MULTIPOLE EXPANSION OF THE INTERACTION WITH AN EXTERNAL FIELD

Premises and conventions

SI units are used, with k = 1/(4πε₀) and e the positive elementary charge. A rigid distribution of point charges q_i at positions 𝐫_i lies within a distance s of a chosen origin. Fixed outside charges Q_j at positions 𝐑_j, each at a distance of at least D > s from the origin, produce the potential

φ(𝐫) = k Σ_j Q_j/|𝐑_j − 𝐫|.

The interaction energy is U = Σ_i q_i φ(𝐫_i). In a sum written Σ q_i (…), the coordinates that follow q_i are those of charge i, and r = |𝐫|.

The indexes a, b, c run over x, y, z, a repeated index is summed, and ∂_a = ∂/∂r_a. The field and its derivatives are taken at the origin:

F_a = −∂_a φ,  F_ab = −∂_a ∂_b φ,  F_abc = −∂_a ∂_b ∂_c φ.

The tensor of this family with l indexes is F^(l), and F^(0) = −φ(0). A dot between two tensors of equal rank means contraction over all indexes. T(𝐧) = T_a…c n_a…n_c is the contraction of every index of a tensor T with the vector 𝐧. A symmetric tensor is called traceless if its contraction over a pair of indexes vanishes. P_l is the Legendre polynomial of degree l, and (2l − 1)!! = 1·3·…·(2l − 1), with (−1)!! = 1.

Result

Under these premises the energy is the convergent series

U = qφ(0) − μ_a F_a − (1/3) Θ_ab F_ab − (1/15) Ω_abc F_abc − …  (1)

The charge is q = Σ q_i and the dipole moment is μ_a = Σ q_i r_a. The quadrupole and octupole moments are

Θ_ab = (1/2) Σ q_i (3 r_a r_b − r² δ_ab),  (2)

Ω_abc = (1/2) Σ q_i [5 r_a r_b r_c − r² (r_a δ_bc + r_b δ_ac + r_c δ_ab)].  (3)

The term of rank l in (1) is

U_l = −M^(l)·F^(l)/(2l − 1)!!,  (4)

where the multipole moment, with l indexes and l derivatives, is

M^(l)_a…c = [(−1)^l/l!] Σ q_i r^(2l+1) ∂_a…∂_c (1/r).  (5)

The tensor M^(l) is symmetric and traceless and has 2l + 1 independent components. Its component along the z axis is Σ q_i r^l P_l(cos θ), with θ the polar angle of charge i. The first moment that does not vanish is independent of the origin.

Problems 1 to 5 prove these statements. Problems 6 and 7 specialise them to a point ion and to tetrahedral symmetry, and Problems 8 and 9 apply them to a model of CH₄ near Cl⁻.

Problem 1. The Taylor series of the energy

Define the Cartesian moments S^(l)_a…c = Σ q_i r_a…r_c, with l coordinates in the product. Show that U is the sum over l = 0, 1, 2, … of

U_l = −S^(l)·F^(l)/l!.  (6)

Show also that the error on stopping after rank L obeys

|U − (U_0 + … + U_L)| ≤ k q_abs Q_abs (s/D)^(L+1)/(D − s),  (7)

where Q_abs = Σ |Q_j| and q_abs is the sum of |q_i| over the charges that are not at the origin.

Solution. For r < R the generating function of the Legendre polynomials gives

1/|𝐑 − 𝐫| = Σ_l r^l P_l(cos γ)/R^(l+1),  (8)

where γ is the angle between 𝐫 and 𝐑. Since |P_l(cos γ)| ≤ 1, the series is bounded term by term by a geometric series of ratio r/R. Every pair of a charge and a source has r/R ≤ s/D < 1, so (8) converges for every pair.

Replace 𝐫 by t𝐫 in (8) and sum over the sources. This gives φ(t𝐫) as a power series in t that converges at t = 1. A power series is the Taylor series of its sum, so its coefficient of t^l is 1/l! times the l-th derivative of φ(t𝐫) at t = 0. By the chain rule that derivative is

r_a…r_c ∂_a…∂_c φ(0) = −r_a…r_c F_a…c.

Setting t = 1, multiplying by q_i and summing over the distribution gives (6). The first terms are

U = qφ(0) − μ_a F_a − (1/2) S_ab F_ab − (1/6) S_abc F_abc − …

A charge at the origin contributes to U_0 and to no higher term. For l ≥ 1, equation (8) therefore gives |U_l| ≤ k q_abs Q_abs s^l/D^(l+1). The sum of s^l/D^(l+1) from l = L + 1 to infinity is (s/D)^(L+1)/(D − s), which proves (7).

Problem 2. Laplace's equation removes the traces

Show that F^(l) is symmetric and traceless. Deduce that S_ab and S_abc may be replaced by the traceless tensors (2) and (3), with the coefficients 1/3 and 1/15 of equation (1).

Solution. No source lies in the ball r < D, so φ is smooth there and obeys Laplace's equation, ∂_a ∂_a φ = 0. Partial derivatives of a smooth function commute, which makes F^(l) symmetric. Contracting two of its indexes produces a derivative of ∂_a ∂_a φ, which is zero:

F_aa = 0,  F_aac = 0,  and likewise at every higher rank.

Consequently any term that contains a Kronecker delta in two of its free indexes gives zero when it is contracted with F^(l).

At rank 2 the term r² δ_ab in (2) drops out, so that Θ_ab F_ab = (3/2) S_ab F_ab. Hence

U_2 = −(1/2) S_ab F_ab = −(1/2)(2/3) Θ_ab F_ab = −(1/3) Θ_ab F_ab.

At rank 3 the three delta terms in (3) drop out, so that Ω_abc F_abc = (5/2) S_abc F_abc. Hence

U_3 = −(1/6) S_abc F_abc = −(1/6)(2/5) Ω_abc F_abc = −(1/15) Ω_abc F_abc.

The new tensors are traceless. With δ_aa = 3, the bracket of (2) contracts to 3r² − 3r² = 0. The bracket of (3), contracted over a and b, becomes 5r² r_c − r² (r_c + r_c + 3r_c) = 0. The trace S_aa = Σ q_i r² thus has no effect on U_2: two distributions with equal Θ_ab have equal U_2, whatever their values of Σ q_i r².

Problem 3. The term of general rank

Show that (5) defines a symmetric traceless tensor whose summand is a homogeneous polynomial of degree l in the coordinates. Prove (4), and recover (2) and (3).

Solution. The tensor ∂_a…∂_c (1/r) is symmetric. It is traceless because 1/r obeys Laplace's equation for r > 0. The scalar factors in (5) preserve both properties.

We claim that the l-th derivative of 1/r is a sum of terms, each made of a numerical coefficient, m Kronecker deltas, l − 2m coordinates and the factor 1/r^(2l+1−2m), and that the part with m = 0 is

(−1)^l (2l − 1)!! r_a…r_c/r^(2l+1).

The claim holds for l = 0. A further derivative ∂_b acts either on a coordinate or on the power of r. In the first case it turns the coordinate into a delta and raises m by one. In the second case it leaves m unchanged and multiplies the term by −(2l + 1 − 2m) r_b/r². Both results have the claimed form for l + 1. The new part without deltas comes from the old one through the factor −(2l + 1) r_b/r², and this completes the induction.

After multiplication by r^(2l+1), each term is (r²)^m times l − 2m coordinates, a homogeneous polynomial of degree l. This polynomial also defines the summand of (5) for a charge at the origin. Separating the part with m = 0 gives

M^(l) = [(2l − 1)!!/l!] S^(l) + terms that contain a delta.

The delta terms vanish on contraction with any symmetric traceless tensor T of rank l, so

M^(l)·T = [(2l − 1)!!/l!] S^(l)·T.  (9)

Taking T = F^(l) and inserting (9) in (6) proves (4).

The first three derivatives are

∂_a (1/r) = −r_a/r³,

∂_a ∂_b (1/r) = (3 r_a r_b − r² δ_ab)/r⁵,

∂_a ∂_b ∂_c (1/r) = −3 [5 r_a r_b r_c − r² (r_a δ_bc + r_b δ_ac + r_c δ_ab)]/r⁷.

Multiplying them by −r³, r⁵/2 and −r⁷/6, as (5) prescribes, gives M^(1) = μ, M^(2) = Θ and M^(3) = Ω. The next moment is the hexadecapole Φ = M^(4), and it enters (1) as −(1/105) Φ_abcd F_abcd.

Problem 4. The components of a moment

(a) Show that M^(l) has 2l + 1 independent components.

(b) Show that for any unit vector 𝐧

M^(l)(𝐧) = Σ q_i r^l P_l(cos γ),  (10)

where γ is the angle between 𝐧 and the position of charge i.

Solution. (a) A component of a symmetric tensor T is fixed by the numbers A, B, C of its indexes that equal x, y, z. Write it T[A, B, C], with A + B + C = l. There are (l + 1)(l + 2)/2 such components. The tensor is traceless if

T[A + 2, B, C] + T[A, B + 2, C] + T[A, B, C + 2] = 0  (11)

for every triple with A + B + C = l − 2, which makes l(l − 1)/2 conditions.

Each condition expresses one component with at least two z indexes through components with two z indexes fewer, and each such component is the last term of a single condition. The l + 1 components with no z index and the l components with one z index can therefore be chosen freely, and (11) then fixes the rest in order of increasing C. The symmetric traceless tensors of rank l form a space of dimension 2l + 1.

The moments of charge distributions fill this space. They form a linear subspace, because distributions can be superposed and their charges scaled. Suppose a symmetric traceless T is orthogonal to that subspace. Applying (9) to a single charge shows that the polynomial T(𝐫) vanishes at every point with r ≤ s, so T = 0. The dipole thus has 3 independent components, the quadrupole 5, the octupole 7 and the hexadecapole 9.

(b) Contracting the derivatives in (5) with 𝐧 gives (𝐧·∇)^l (1/r), the l-th derivative of 1/|𝐫 + t𝐧| at t = 0. For |t| < r, equation (8) gives

1/|𝐫 + t𝐧| = Σ_l (−t)^l P_l(cos γ)/r^(l+1).

The derivative is therefore (−1)^l l! P_l(cos γ)/r^(l+1), and inserting it in (5) gives (10). With 𝐧 along z,

Θ_zz = Σ q_i r² P_2(cos θ),  Ω_zzz = Σ q_i r³ P_3(cos θ),  Φ_zzzz = Σ q_i r⁴ P_4(cos θ).

Problem 5. Change of origin

Show that M^(l) is independent of the origin if all moments of lower rank vanish.

Solution. Write one component of (5) as Σ q_i h(𝐫). The polynomial h has the form r^(2l+1) g, where g obeys Laplace's equation and is homogeneous of degree −(l + 1). Euler's theorem gives 𝐫·∇g = −(l + 1) g. Using ∇² r^(2l+1) = (2l + 1)(2l + 2) r^(2l−1), we find

∇²h = (2l + 1) r^(2l−1) [(2l + 2) g + 2 𝐫·∇g] = 0.

Moving the origin to the point 𝐰 replaces h(𝐫) by h(𝐫 − 𝐰). The component changes by Σ q_i f(𝐫), where f(𝐫) = h(𝐫 − 𝐰) − h(𝐫). The terms of degree l cancel in this difference, so f is a polynomial of degree below l, and it too obeys Laplace's equation.

The derivation of (4) used two properties of φ: it equals its Taylor series at the charges, and it obeys Laplace's equation. The polynomial f has both. Hence Σ q_i f(𝐫) is a sum of contractions of the moments of rank below l with derivatives of f at the origin. If those moments vanish, the change is zero. For l = 1 the change is that from μ_a to μ_a − q w_a, which vanishes for a neutral distribution.

Problem 6. A point ion as the source

Let the source be one charge Q at 𝐑 = R𝐧, with 𝐧 a unit vector and R > s. Show that

U_l = kQ M^(l)(𝐧)/R^(l+1).  (12)

Solution. The potential kQ/|𝐑 − 𝐫| depends on 𝐑 − 𝐫, so each derivative with respect to 𝐫 equals minus the derivative with respect to 𝐑. The derivatives of 1/R found in Problem 3 then give

F_a…c = −kQ (2l − 1)!! n_a…n_c/R^(l+1) + terms that contain a delta.

This time the delta terms drop out of (4) because M^(l) is traceless. The two minus signs cancel, the factor (2l − 1)!! cancels, and (12) remains. By (10), the result equals kQ Σ q_i r^l P_l(cos γ)/R^(l+1), the term that (8) gives directly. At fixed orientation the energy of rank l falls as 1/R^(l+1).

Problem 7. A neutral tetrahedral distribution

A neutral distribution is unchanged by the half turns about the x, y and z axes and by the threefold rotation that permutes these axes cyclically. These operations generate the rotation group of a regular tetrahedron. Show that the moments of ranks 1, 2 and 5 vanish, and that those of ranks 3 and 4 are fixed by one number each, Ω₀ = Ω_xyz and Φ₀ = Φ_zzzz. Show that for the ion of Problem 6

U_3 = 6kQΩ₀ n_x n_y n_z/R⁴,  (13)

U_4 = kQΦ₀ (5κ − 3)/(2R⁵),  with κ = n_x⁴ + n_y⁴ + n_z⁴.  (14)

Solution. A rotation that maps the distribution onto itself leaves each moment unchanged. In the notation of Problem 4, the half turn about z multiplies M[A, B, C] by (−1)^(A+B), and the half turn about x multiplies it by (−1)^(B+C). A component therefore vanishes unless A, B and C are all even or all odd. The threefold rotation adds the condition M[A, B, C] = M[B, C, A].

Rank 1. No triple with sum 1 passes the parity condition, so the dipole vanishes.

Rank 2. The components that pass are Θ_xx, Θ_yy and Θ_zz. They are equal by the threefold rotation and their sum is zero, so the quadrupole vanishes.

Rank 3. The one triple that passes is [1, 1, 1]. The octupole has six components equal to Ω₀, one for each ordering of x, y, z. In any outside field its energy is U_3 = −(2/5) Ω₀ F_xyz. Its contraction with 𝐧 is 6Ω₀ n_x n_y n_z, and (12) gives (13).

Rank 4. The components that pass are Φ_xxxx = Φ_yyyy = Φ_zzzz = Φ₀ and Φ_xxyy = Φ_yyzz = Φ_zzxx, together with their reorderings. The trace condition Φ_xxxx + Φ_xxyy + Φ_xxzz = 0 gives Φ_xxyy = −Φ₀/2. Each mixed component occurs in six orderings, so

Φ(𝐧) = Φ₀ [κ − 3 (n_x² n_y² + n_y² n_z² + n_z² n_x²)].

Squaring n_x² + n_y² + n_z² = 1 shows that the sum in round brackets is (1 − κ)/2. Hence Φ(𝐧) = Φ₀ (5κ − 3)/2, and (12) gives (14).

Rank 5. The triples that pass are [3, 1, 1], [1, 3, 1] and [1, 1, 3]. The three components are equal by the threefold rotation and their sum is zero by (11), so the moment vanishes.

Since the charge, dipole and quadrupole are zero, a nonzero Ω₀ makes the octupole the first moment, and by Problem 5 it is independent of the origin.

Problem 8. A rigid model of CH₄ near Cl⁻

Model CH₄ as an assumed regular tetrahedron, with an assumed C–H distance d = 1.1 Å and an assumed charge p = 0.15 e on each hydrogen. The carbon carries −4p and sits at the origin. The hydrogens lie at d/√3 times (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1). Model Cl⁻ as a point charge Q = −e at R𝐧, with R > d. All numbers that follow are results of this model.

(a) Find Ω₀ and Φ₀.

(b) Find the directions of the ion in which the leading term of the energy is lowest and highest.

(c) At R = 4 Å, compare U_3 + U_4 with the direct Coulomb sum for three directions: the vertex direction 𝐧 = (1, 1, 1)/√3 along a C–H bond, the face direction 𝐧 = −(1, 1, 1)/√3 opposite to that bond, and the edge direction 𝐧 = (0, 0, 1), which bisects two bonds.

Solution. (a) The model is neutral and has the symmetry of Problem 7. Its Cartesian second moment, S_ab = (4/3) p d² δ_ab, is a pure trace and contributes no energy, by Problem 2.

The delta terms of (3) vanish when the three indexes differ, and each hydrogen has xyz = d³/(3√3). Therefore

Ω₀ = (5/2)·4p·d³/(3√3) = 10 p d³/(3√3) = 0.384 e Å³.

Each hydrogen has cos²θ = 1/3. With P_4(u) = (35u⁴ − 30u² + 3)/8 this gives P_4(cos θ) = −7/18, and by Problem 4

Φ₀ = 4p d⁴ (−7/18) = −(14/9) p d⁴ = −0.342 e Å⁴.

(b) Define the energy E = kep/R. With Q = −e, equations (13) and (14) become

U_3 = −(20/√3) E (d/R)³ n_x n_y n_z,  (15)

U_4 = (7/9) E (d/R)⁴ (5κ − 3).  (16)

The three numbers n_x², n_y², n_z² have the arithmetic mean 1/3, and their geometric mean cannot exceed it. Hence |n_x n_y n_z| ≤ 1/(3√3), with equality when all three squares are 1/3. The product is positive in the four bond directions and negative in the four opposite ones. Since p > 0, the octupole energy is lowest in the vertex directions and highest in the face directions.

In both of these κ = 1/3, while in the edge direction κ = 1 and n_x n_y n_z = 0. Thus

Vertex: U_3 = −(20/9) E (d/R)³,  U_4 = −(28/27) E (d/R)⁴.

Face: U_3 = +(20/9) E (d/R)³,  U_4 = −(28/27) E (d/R)⁴.

Edge: U_3 = 0,  U_4 = +(14/9) E (d/R)⁴.

In the vertex and face directions |U_4/U_3| = (7/15) d/R. In the edge direction the hexadecapole supplies the leading term.

(c) Let γ_i be the angle between 𝐧 and bond i. The direct Coulomb sum is

U = −kep [Σ_i (R² + d² − 2Rd cos γ_i)^(−1/2) − 4/R].  (17)

In the vertex direction the cosines are 1 once and −1/3 three times. In the face direction they are −1 once and 1/3 three times. In the edge direction they are 1/√3 twice and −1/√3 twice.

At R = 4 Å we have E = 540 meV and d/R = 0.275. Equations (15) to (17) give the following energies in meV.

Direction | U_3 | U_4 | U_3 + U_4 | Direct sum
Vertex | -24.96 | -3.20 | -28.16 | -28.63
Face | 24.96 | -3.20 | 21.75 | 21.48
Edge | 0 | 4.80 | 4.80 | 4.59

The terms of ranks 0, 1, 2 and 5 vanish, so U_3 + U_4 is the whole series through L = 5. With s = d, D = R, q_abs = 4p and Q_abs = e, the bound (7) reads

|U − U_3 − U_4| ≤ 4kep (d/R)⁶/(R − d) = 1.29 meV

for every direction. The differences U − U_3 − U_4 are -0.48 meV at the vertex, -0.27 meV at the face and -0.22 meV at the edge, all within the bound.

The plot below follows U_3, U_3 + U_4 and the direct sum (17) at R = 4 Å along the half circle 𝐧 = ((sin β)/√2, (sin β)/√2, cos β), which starts and ends in an edge direction and passes a vertex at β = 54.7° and a face at β = 125.3°. The octupole alone gives a well at the vertex and a barrier of the same size at the face. The hexadecapole deepens the well, lowers the barrier and raises the energy at the edges, so that U_3 + U_4 stays close to the direct sum along the whole path.

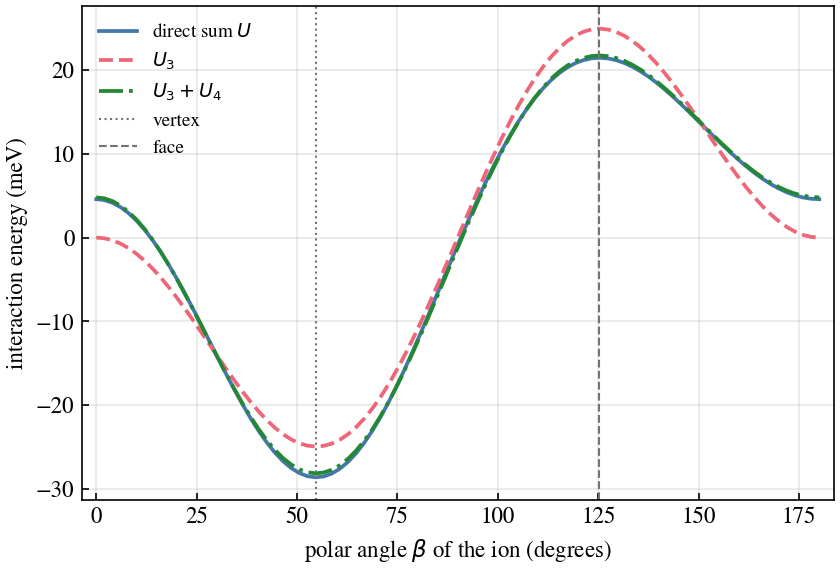

Problem 9. The polarisable model of CH₄ near Cl⁻

Add to the model of Problem 8 a point dipole 𝐦 at the carbon. Let it cost the internal energy m²/(2α) and have no other coupling to the fixed charges of the molecule. The polarisability is α = 4πε₀α′, with an assumed volume α′ = 2.5 Å³. Show that the induced dipole contributes at the same power of R as the octupole. Find the sign of the total R⁻⁴ term, and the energy needed to turn the molecule from the vertex to the face orientation.

Solution. By the dipole term of (1), the added energy is m²/(2α) − 𝐦·𝐅, where 𝐅 is the field of the ion at the carbon and has the magnitude ke/R². This expression is least at 𝐦 = α𝐅, where it takes the value

W = −(1/2) αF² = −ke²α′/(2R⁴).

The energy W falls as R⁻⁴, like U_3, and does not depend on 𝐧. Adding it to (15) gives

U_3 + W = −(20/9) (kep d³/R⁴) (η + 3√3 n_x n_y n_z),  with η = 9eα′/(40 p d³).

By Problem 8(b), the quantity 3√3 n_x n_y n_z lies between −1 and 1. The R⁻⁴ term is therefore negative in every direction if η > 1. The assumed parameters give η = 2.82, so at large R the polarisable model attracts the ion in every orientation, including the face orientation in which the rigid model repels it.

At R = 4 Å the induced dipole contributes W = -70.3 meV. The total energies U + W, with U from (17), are -98.9 meV at the vertex, -65.7 meV at the edge and -48.8 meV at the face.

Turning from the vertex to the face orientation replaces 𝐧 by −𝐧. This leaves W unchanged, and by (12) it leaves every term of even rank unchanged. The moments of ranks 1 and 5 vanish, so up to terms of rank 7 and higher the energy of the turn is set by the octupole:

ΔU = (40/9) kep d³/R⁴ = 4keΩ₀/(√3 R⁴).

For the model of CH₄ at 4 Å from Cl⁻ this is 49.9 meV, against 50.1 meV from the direct Coulomb sum.